### Margin comments: does the subharmonic series measure Δ?

The textbook result for equal electrodes at zero temperature and constant voltage $V>0$ is that the process with $n$ traversals opens at $eV=2\Delta/n$. Here $e>0$, and energies are counted from the Fermi level.

**At "gains $eV$ at each traversal".** An Andreev-reflected hole returns with opposite charge and opposite direction, so it gains $eV$ again. After $n$ traversals and $n-1$ reflections the energy has risen by $neV$ and the charge $ne$ has crossed. Each traversal has probability $\tau$, so the leading weight at $\tau\ll1$ is $\tau^n$.

**At "hence $2\Delta/n$".** The assumption enters here. The ladder must join a filled state to an empty one, so it needs $neV\ge 2E_g$, where $E_g$ is the edge of the density of states. Setting $E_g=\Delta$ assumes that nothing breaks pairs.

**Dropping it.** Let the electrodes be diffusive, with a uniform depairing energy $0<\Gamma<\Delta$, where $\Delta$ is the order parameter in the presence of $\Gamma$. The Usadel equation is

$$iE\sin\theta+\Delta\cos\theta-\Gamma\sin\theta\cos\theta=0,$$

with density of states $N_0\,\mathrm{Re}\cos\theta$. Insert $\theta=\pi/2+i\chi$:

$$E=\Delta\tanh\chi-\Gamma\sinh\chi .$$

For real $\chi$, $\cos\theta=-i\sinh\chi$ is imaginary and there are no states. This branch starts at $E=0$ and ends at its maximum, where $\cosh^3\chi_g=\Delta/\Gamma$. Therefore

$$E_g=\Delta\left[1-(\Gamma/\Delta)^{2/3}\right]^{3/2}.$$

**Why the maximum is the edge.** Near it, $E\simeq E_g-\tfrac32\Gamma\sinh\chi_g\,(\chi-\chi_g)^2$. Above $E_g$, $\chi$ becomes complex, and the density of states starts as $\sqrt{E-E_g}$.

**Does the ladder survive?** At threshold the intermediate energies are $-E_g+2kE_g/n$ with $k=1,\dots,n-1$, all inside the gap. There the Andreev amplitude has modulus $|\tan(\theta/2)|=1$, so reflection stays complete. The thresholds become $eV_n=2E_g/n$, and the first correction is

$$\delta V_n=-\frac{3\Delta}{ne}\left(\frac{\Gamma}{\Delta}\right)^{2/3}.$$

The power $2/3$ is the point: the ratio $e|\delta V_n|/\Gamma=(3/n)(\Delta/\Gamma)^{1/3}$ grows without bound as $\Gamma\to0$, although the shift itself vanishes.

The plot below shows how far the $n=1$ threshold energy $eV_1$ is lowered, in units of $\Delta$, with $\Gamma$ itself for comparison. Towards small $\Gamma$ the full shift merges with the first correction, and both fall more slowly than $\Gamma$, so the gap to the comparison line widens. Towards $\Gamma=\Delta$ the first correction overestimates the shift.

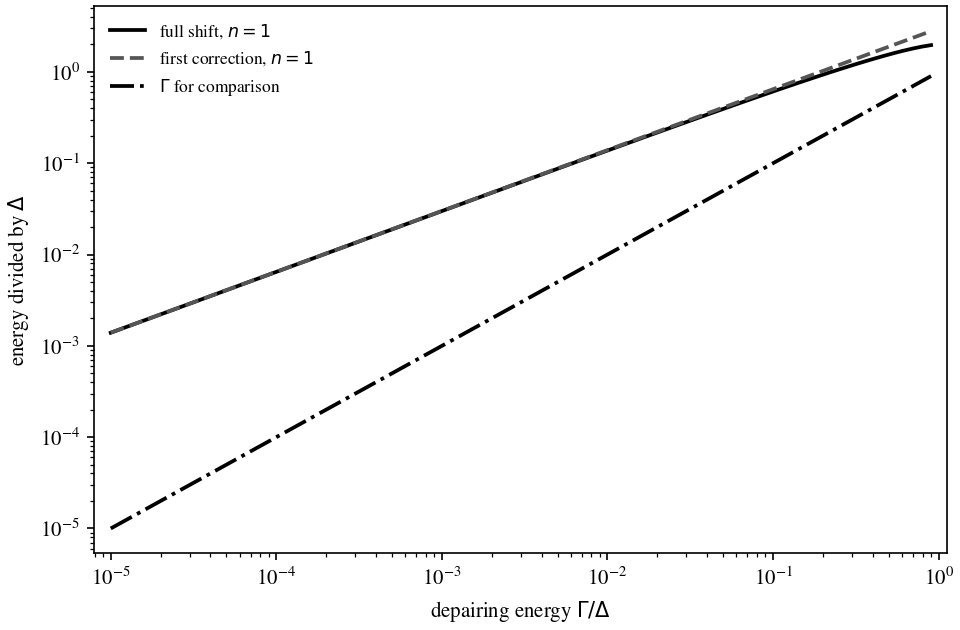

**How large?** Take a model of an aluminium break junction with assumed $\Delta=$ 0.18 meV and assumed $\Gamma=$ 0.0002 meV. Depairing of 0.11 percent of $\Delta$ lowers every threshold by 1.60 percent:

| $n$ | $2\Delta/(ne)$ (µV) | full shift (µV) | first correction (µV) |
|---|---|---|---|
| 1 | 360 | −5.78 | −5.79 |
| 2 | 180 | −2.89 | −2.90 |
| 3 | 120 | −1.93 | −1.93 |

**For the transmission fit.** The ratios $V_1/V_n=n$ are unchanged, so they cannot reveal $\Gamma$. Nor can the channel transmissions absorb the shift: $\tau$ sets the weight of a process, while $E_g$ sets its threshold. Reading $\Delta$ from the thresholds of this model returns $E_g=$ 0.1771 meV instead of the order parameter.